\section*{Pinhole criterion for a pore seal}

A porous low-permittivity film of thickness $H$ lies between a TaN seal and a perfect sink, where the vapour concentration is zero. The seal is taken as impermeable and infinitely thin, with circular pinholes of radius $a$ in a square array of areal density $N$. Vapour diffuses in the film with constant diffusivity $D$. Its concentration at each opening is $c_0$, the same value as over the whole top surface without a seal. The unsealed flux is therefore $J_0=Dc_0/H$.

\subsection*{Coupling through one pinhole}

For $a\ll N^{-1/2}$ and $a\ll H$, the film near a pinhole acts as a half-space $z>0$ with remote concentration $c_1$. With $c=c_0$ on the disk and no flux through the rest of the plane, the solution of Laplace's equation is
\begin{equation}
\frac{c-c_1}{c_0-c_1}=\frac{2}{\pi}\arcsin\frac{2a}{\sqrt{(r+a)^2+z^2}+\sqrt{(r-a)^2+z^2}} .
\end{equation}
At a distance $\rho\gg a$ the right side tends to $2a/(\pi\rho)$. The flux through a hemisphere of area $2\pi\rho^2$ is then
\begin{equation}
q=4Da\,(c_0-c_1).
\end{equation}

\subsection*{Three-site model}

The sites are the outside ($c_0$), the film beneath the seal ($c_1$) and the sink (zero). The one unknown follows from the steady balance per unit area:
\begin{equation}
4DaN(c_0-c_1)=\frac{D}{H}\,c_1 .
\end{equation}
Since $J=Dc_1/H$, this gives
\begin{equation}
\frac{J}{J_0}=\frac{c_1}{c_0}=\frac{1}{1+1/(4aNH)},\qquad N_{1/2}=\frac{1}{4aH},
\end{equation}
where $N_{1/2}$ is the density at half the unsealed flux. The open area fraction there is $\pi a^2N_{1/2}=\pi a/(4H)$.

For pinholes of diameter 5 nm and $H=$ 100 nm, $N_{1/2}$ is 1000 $\mu\mathrm{m}^{-2}$, a spacing of 31.6 nm. An open fraction of 1.96\% thus passes half the flux. A limit $J/J_0=\eta$ requires $N\le N_{1/2}\,\eta/(1-\eta)$, which is 111 $\mu\mathrm{m}^{-2}$ for $\eta=$ 0.1.

\subsection*{Comparison with the continuum film}

Averaging the diffusion equation over one cell of the array removes the lateral fluxes. The mean concentration is linear in depth and equals $JH/D$ beneath the seal, so the coupling $D/H$ carries over unchanged. The access drop changes through the neighbouring pinholes. Let $s=N^{-1/2}$ and $e^{-4\pi H/s}\ll1$. Each neighbour adds $q/(2\pi Ds|\mathbf n|)$, with $\mathbf n$ a nonzero integer vector, and a uniform sheet of opposite flux removes the lateral mean. Ewald summation gives the total $-Mq/(2\pi Ds)$, with
\begin{equation}
M=4-2\sum_{\mathbf n\ne0}\frac{\operatorname{erfc}(\sqrt{\pi}\,|\mathbf n|)}{|\mathbf n|}.
\end{equation}
Here $M=$ 3.90. To first order in $a/s$,
\begin{equation}
c_0=\frac{q}{4aD}-\frac{Mq}{2\pi Ds}+\frac{qH}{Ds^2},
\end{equation}
and with $J=q/s^2$,
\begin{equation}
\frac{J}{J_0}=\frac{1}{1+(1-\varepsilon)/(4aNH)},\qquad \varepsilon=\frac{2M}{\pi}\,a\sqrt N .
\end{equation}
The three-site result is the sparse limit $a\sqrt N\to0$. At $N_{1/2}$ the correction is $\varepsilon_{1/2}=$ 0.196, and the flux ratio becomes 0.554 instead of one half. Setting the corrected ratio to one half gives
\begin{equation}
\sqrt{\frac{N}{N_{1/2}}}=\sqrt{1+\frac{\varepsilon_{1/2}^2}{4}}-\frac{\varepsilon_{1/2}}{2},
\end{equation}
or $N=$ 822 $\mu\mathrm{m}^{-2}$. To this order, neighbouring pinholes lower the density at which the seal passes half the flux.

At what pinhole densities does the neighbour correction matter for the flux through the seal? The plot shows $J/J_0$ against $N$ from the three-site model and from the first-order corrected formula, for pinholes of diameter 5 nm and $H=$ 100 nm. The two curves nearly coincide for sparse pinholes and separate as $N$ rises, with the corrected flux the larger, so that it reaches one half at a lower density.

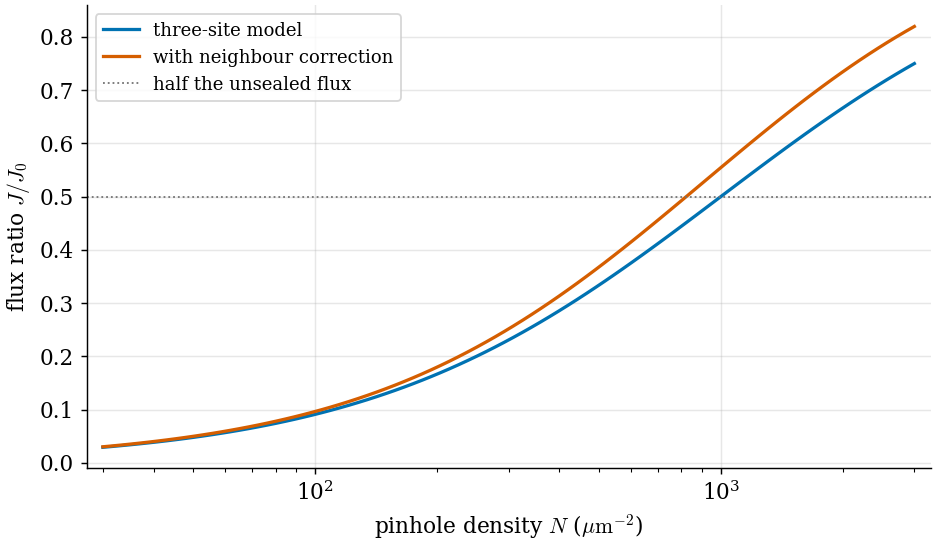

